# Pressure–time law for the conversion depth in thermal atomic layer etching

## Statement

In etching by conversion, a gaseous reactant turns the surface of a solid into a layer of another compound, and a second reactant removes that layer. Let the first reactant act at partial pressure $P$ for a time $t$ on an initially bare surface. Under the premises listed below, the thickness $x$ of the converted layer obeys

$$x^2 + A\,x = B\,t,\qquad A=\frac{2D}{k},\qquad B=\frac{2DHP}{N}. \tag{1}$$

Here $D$ is the diffusivity of the reactant in the layer, $H$ its solubility (dissolved molecules per volume and pressure), $k$ the rate constant of the interfacial reaction (a velocity), and $N$ the number of reactant molecules consumed per volume of layer formed.

The conversion depth $d$ is the thickness of the original solid that has been consumed. It is a fixed multiple $\varphi$ of $x$, and it depends on pressure and time through the exposure $E=Pt$:

$$d=\varphi x=\frac{\varphi A}{2}\left(\sqrt{1+\frac{4E}{E_0}}-1\right),\qquad E_0=\frac{2DN}{k^2H}. \tag{2}$$

The crossover exposure $E_0$ separates a linear regime from a square-root regime:

$$d\simeq\varphi\,\frac{kH}{N}\,Pt\quad(Pt\ll E_0),\qquad d\simeq\varphi\sqrt{\frac{2DH}{N}\,Pt}\quad(Pt\gg E_0). \tag{3}$$

For a pressure that varies during the pulse, equation (2) holds with $E=\int P\,dt$.

## Premises and conventions

1. **Geometry.** The layer is planar, uniform and rigid, and new material is added at its interface with the solid. The coordinate $z$ is fixed in the layer and points inward, with the outer surface at $z=0$ and the interface at $z=x(t)$. The thickness is a continuous variable, defined as the volume of converted material per area.
2. **Dissolution.** The outer surface is in equilibrium with the gas and obeys Henry's law. The concentration of dissolved reactant there is $C_s=HP$, where $P$ is the partial pressure at the surface.
3. **Transport.** The reactant crosses the layer as a neutral species by Fick diffusion and is not consumed on the way. Its concentration is $C(z,t)$, and its flux $J=-D\,\partial C/\partial z$ is counted positive inward.
4. **Reaction.** The reaction at the interface is irreversible and of first order. It consumes $kC_i$ molecules per area and time, where $C_i=C(x,t)$. By-products leave without affecting the transport or the rate.
5. **Stoichiometry.** One element of the solid, silicon in the case of a nitride oxidised to silica, is fully retained in the layer. Its number density is $n_s$ in the solid and $n_c$ in the layer. Converting one such atom takes $\nu$ reactant molecules.
6. **Constancy.** The temperature is uniform and constant, and $D$, $H$ and $k$ do not depend on position, time or pressure.
7. **Quasi-steady transport.** The storage of dissolved reactant in the layer is left out of the reactant balance. The error that this causes is bounded in a later section in terms of the ratio $\varepsilon=HP_{\max}/N$, where $P_{\max}$ is the highest pressure of the pulse.

## Derivation

### Balances

A consumed depth $d$ of solid contains $n_sd$ retained atoms per area, and the layer made from it contains $n_cx$. By premise 5 these numbers are equal, and each atom has taken $\nu$ reactant molecules. Hence

$$d=\varphi x,\qquad \varphi=\frac{n_c}{n_s},\qquad N=\nu\,n_c. \tag{4}$$

Adding a thickness $dx$ uses $N\,dx$ molecules per area, and the interface consumes $kC_i\,dt$ in the time $dt$. With a dot for the time derivative,

$$N\dot x=kC_i. \tag{5}$$

Inside the layer, conservation of the reactant together with premise 3 gives the diffusion equation, and premise 2 fixes its outer boundary value:

$$\frac{\partial C}{\partial t}=D\,\frac{\partial^2C}{\partial z^2},\qquad C(0,t)=C_s. \tag{6}$$

The interface moves with velocity $\dot x$, so the flux that reaches it is $J-C_i\dot x$. Setting this flux equal to the rate of consumption gives the inner boundary condition,

$$-D\left.\frac{\partial C}{\partial z}\right|_{z=x}=kC_i+C_i\dot x. \tag{7}$$

Equations (4) to (7) follow from premises 1 to 6.

### Flux through the layer

Two terms describe storage: $\partial C/\partial t$ in (6), and $C_i\dot x$ in (7), which fills the newly formed material with dissolved reactant. Premise 7 drops both. Then $\partial^2C/\partial z^2=0$, the profile is a straight line from $C_s$ to $C_i$, and one flux $J$ passes through the layer and into the reaction:

$$J=D\,\frac{C_s-C_i}{x}=kC_i.$$

The two equalities read $C_s-C_i=Jx/D$ and $C_i=J/k$. Their sum eliminates $C_i$ and gives

$$J=\frac{C_s}{1/k+x/D},\qquad C_i=\frac{C_s}{1+kx/D}. \tag{8}$$

The denominator of $J$ is the sum of a reaction resistance $1/k$, which is constant, and a diffusion resistance $x/D$, which grows with the layer. The two are equal at $x=D/k$.

### Integration

Equations (5) and (8), with $C_s=HP$, give the growth law

$$\dot x=\frac{HP}{N\,(1/k+x/D)}.$$

Multiplying both sides by $2D\,(1/k+x/D)$ separates the variables:

$$(2x+A)\,\dot x=b\,P,\qquad A=\frac{2D}{k},\qquad b=\frac{2DH}{N}.$$

The left side is the time derivative of $x^2+Ax$. Integration from an initial thickness $x_0$ at $t=0$ yields

$$x^2+Ax=x_0^2+Ax_0+bE,\qquad E=\int_0^t P(t')\,dt'. \tag{9}$$

The pressure history enters through its integral $E$, so two pulses of equal exposure give equal thicknesses whatever their shapes. For $x_0=0$ and constant pressure, $bE=bPt=Bt$, which proves (1).

For the bare surface, introduce the reduced thickness and the reduced exposure

$$u=\frac{x}{A},\qquad s=\frac{E}{E_0},\qquad E_0=\frac{A^2}{b}=\frac{2DN}{k^2H}.$$

Dividing (9) by $A^2$ gives $u^2+u=s$. For $s>0$ the product of the two roots is $-s$, so one of them is positive:

$$u=\frac{\sqrt{1+4s}-1}{2}. \tag{10}$$

With $d=\varphi Au$, this proves (2).

## The two regimes and the crossover

Both terms on the left of $u^2+u=s$ are non-negative, so $u\le s$ and $u\le\sqrt s$. The first inequality gives $u=s-u^2\ge s-s^2$. Writing (10) as $u=\sqrt{s+1/4}-1/2$ gives $u\ge\sqrt s-1/2$. Together,

$$1-s\le\frac{u}{s}\le1,\qquad 1-\frac{1}{2\sqrt s}\le\frac{u}{\sqrt s}\le1. \tag{11}$$

Thus $u/s\to1$ as $s\to0$, and $u/\sqrt s\to1$ as $s\to\infty$. Restoring the dimensions gives the asymptotes

$$d_{\mathrm{lin}}=\varphi As=\varphi\,\frac{kH}{N}\,E,\qquad d_{\mathrm{par}}=\varphi A\sqrt s=\varphi\sqrt{\frac{2DH}{N}\,E},$$

which proves (3). The linear asymptote does not contain $D$, since the interfacial reaction limits the rate. The square-root asymptote does not contain $k$, since permeation through the layer limits the rate. Both lie above the true curve, and they intersect at $E=E_0$, where the depth is the fraction $(\sqrt5-1)/2$ of their common value.

The passage between the regimes is described by the local exponent $m=d\ln x/d\ln E$, which by (4) is also the exponent of the conversion depth. Differentiating $u^2+u=s$ gives $du/ds=1/(2u+1)$. Since $s/u=u+1$ and $2u+1=\sqrt{1+4s}$,

$$m=\frac{s}{u}\frac{du}{ds}=\frac{u+1}{2u+1}=\frac12\left(1+\frac{1}{\sqrt{1+4s}}\right). \tag{12}$$

The exponent falls monotonically from 1 to 1/2. Because $kx/D=2u$, equation (8) gives $C_i/C_s=1/(2u+1)$, and therefore

$$m=\frac12\left(1+\frac{C_i}{C_s}\right).$$

The exponent thus measures the depletion of the reactant at the interface. When the two resistances are equal, $u=1/2$, $s=3/4$, $C_i=C_s/2$ and $m=3/4$.

## Bound on the quasi-steady step

Let $x$ now denote the thickness that solves the full equations (5) to (7) from a bare surface, and let $x_q$ be the quasi-steady thickness $Au$ at the same exposure. Then

$$\frac{x_q}{\sqrt{1+\varepsilon}}\le x\le x_q. \tag{13}$$

For the proof, define the first moment of the dissolved reactant,

$$M(t)=\int_0^{x(t)}z\,C(z,t)\,dz.$$

Leibniz's rule, equation (6) and one integration by parts give

$$\dot M=xC_i\dot x+D\int_0^xz\,\frac{\partial^2C}{\partial z^2}\,dz=xC_i\dot x+Dx\left.\frac{\partial C}{\partial z}\right|_{z=x}+D\,(C_s-C_i).$$

Inserting (7) cancels the term $xC_i\dot x$, and (5) replaces $C_i$ by $N\dot x/k$:

$$\dot M=-kxC_i+D\,(C_s-C_i)=-Nx\dot x-\frac{DN}{k}\,\dot x+DHP.$$

Multiplying by $2/N$ and integrating from $x=0$, $M=0$ gives

$$x^2+Ax+\frac{2M}{N}=bE. \tag{14}$$

This is (9) for a bare surface with one additional term, which can be bounded on both sides.

As a concentration, $C$ is non-negative. By the maximum principle for the diffusion equation, its largest value is taken at the outer surface or at the interface. A positive maximum at the interface would require $\partial C/\partial z\ge0$ there, whereas (5) and (7) make this slope negative. Hence $0\le C\le HP_{\max}$, and integration with the weight $z$ gives $0\le 2M/N\le\varepsilon x^2$. Equation (14) then implies

$$x^2+Ax\le bE\le(1+\varepsilon)\,x^2+Ax.$$

The function $f(y)=y^2+Ay$ increases for $y\ge0$, and $f(x_q)=bE$. The left inequality therefore gives $x\le x_q$. The right-hand member does not exceed $f(\sqrt{1+\varepsilon}\,x)$, so $x_q\le\sqrt{1+\varepsilon}\,x$. This proves (13). Since $(1+\varepsilon)^{-1/2}\ge1-\varepsilon/2$, the true thickness falls short of $x_q$ by at most the fraction $\varepsilon/2$, at any exposure and for any pulse shape.

## Consequences for an etch cycle

**Etch per cycle.** Assume that the removal step strips the whole converted layer and does not attack the solid beneath. Each cycle then starts from $x_0=0$, and the etch per cycle equals $d$ in (2). This depth grows without bound as $E$ increases, so the conversion step slows down but does not saturate.

**Sensitivity to exposure.** Integrating $1/2<m<1$ over $\ln E$ between $E$ and $rE$, with $r>1$, gives

$$\sqrt r<\frac{d(rE)}{d(E)}<r. \tag{15}$$

Two surfaces whose local exposures differ by the factor $r$, such as the top and the bottom of a trench, therefore differ in etch per cycle by a factor between $\sqrt r$ and $r$.

**Incomplete removal.** Assume instead that each removal step leaves a layer of fixed thickness $x_r$. Setting $x_0=x_r$ and $x=x_r+\Delta$ in (9) gives

$$\Delta^2+(A+2x_r)\,\Delta=bE.$$

The etch per cycle is now $\varphi\Delta$. It follows the same law with $A$ replaced by $A+2x_r$, and the crossover moves to the exposure $(A+2x_r)^2/b$.

**Parameters fixed by depth data.** For complete removal, substituting $x=d/\varphi$ in (9) and dividing by $bd$ gives

$$\frac{E}{d}=\frac{N}{\varphi kH}+\frac{N}{2\varphi^2DH}\,d.$$

A plot of $E/d$ against $d$ is a straight line. With $N$ and $\varphi$ known, its intercept gives $kH$ and its slope gives $DH$. The three constants cannot be separated in this way, because multiplying $D$ and $k$ by one factor and dividing $H$ by the same factor leaves (2) unchanged.

## Numerical illustration: silicon nitride in ozone

Consider a model of Si₃N₄ oxidised at 290 °C ($T$ = 563.15 K) by ozone at a constant partial pressure of 1000 Pa. Ozone is assumed to be the permeating species and to give up one oxygen atom per molecule:

$$\mathrm{Si_3N_4+6\,O_3\rightarrow3\,SiO_2+2\,N_2+6\,O_2}.$$

The assumed stoichiometry is thus $\nu$ = 2. The solubility is expressed through a partition coefficient $K$, the ratio of the dissolved concentration to the ideal-gas concentration $P/k_BT$, so that $H=K/k_BT$ with $k_B$ the Boltzmann constant. All parameters in the following table are assumed round values, and the results are those of the model, not measured properties of the nitride.

| Assumed parameter | Value |
|---|---|
| Silicon density in the nitride, $n_s$ | 4 × 10²² cm⁻³ |
| Silicon density in the oxide, $n_c$ | 2 × 10²² cm⁻³ |
| Partition coefficient, $K$ | 0.1 |
| Diffusivity in the oxide, $D$ | 10⁻⁸ cm²/s |
| Interfacial rate constant, $k$ | 0.1 cm/s |

These values give $\varphi$ = 0.50, $N$ = 4.0 × 10²² cm⁻³ and $C_s$ = 1.29 × 10¹⁶ cm⁻³. The storage ratio is $\varepsilon$ = 3.22 × 10⁻⁷, so by (13) the quasi-steady step changes the depth by a fraction of at most 1.6 × 10⁻⁷.

The coefficients of (1) are $A$ = 2 nm and $B$ = 0.643 nm²/s. The crossover exposure is $E_0$ = 6220 Pa s, which is reached after 6.22 s at this pressure. Equations (2) and (12) and the two asymptotes give the following values.

| $t$ (s) | $E/E_0$ | $x$ (nm) | $d$ (nm) | $d_{\mathrm{lin}}$ (nm) | $d_{\mathrm{par}}$ (nm) | $m$ |
|---|---|---|---|---|---|---|
| 0.2 | 0.0322 | 0.0624 | 0.0312 | 0.0322 | 0.179 | 0.971 |
| 1 | 0.161 | 0.282 | 0.141 | 0.161 | 0.401 | 0.890 |
| 5 | 0.804 | 1.05 | 0.527 | 0.804 | 0.897 | 0.744 |
| 25 | 4.02 | 3.13 | 1.57 | 4.02 | 2.00 | 0.621 |
| 125 | 20.1 | 8.02 | 4.01 | 20.1 | 4.48 | 0.555 |

At the shortest pulse the depth lies 3.0 % below the linear asymptote, and at the longest it lies 11 % below the square-root asymptote. Both gaps respect the bounds (11).

The full law (2) is compared with its two asymptotes (3) in a logarithmic plot of depth against pulse time, for the model nitride at 1000 Pa and 290 °C, with the tabulated pulses marked as points. The depth follows $d_{\mathrm{lin}}$ for short pulses, bends over towards $d_{\mathrm{par}}$ for long ones, and stays below both. Its relative gap to the nearer asymptote is largest where the two cross, at $E=E_0$ or $t$ = 6.22 s, where the depth is 0.618 nm against their common value of 1 nm.

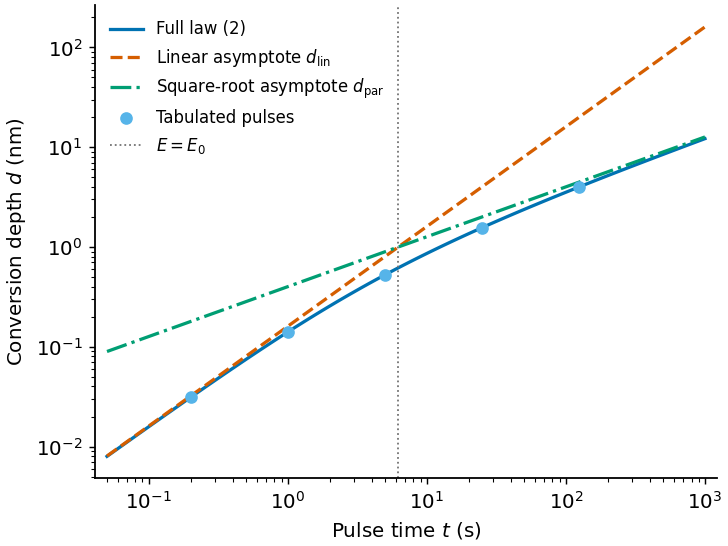

The pulse of 5 s falls in the crossover region, with the interfacial concentration at the fraction 0.487 of its surface value. It forms 1.05 nm of oxide, and with complete removal the model nitride is etched by 0.527 nm per cycle. A surface that receives half this exposure loses 0.307 nm per cycle. The ratio of the two depths is 1.71, between the limits $\sqrt2$ and 2 set by (15).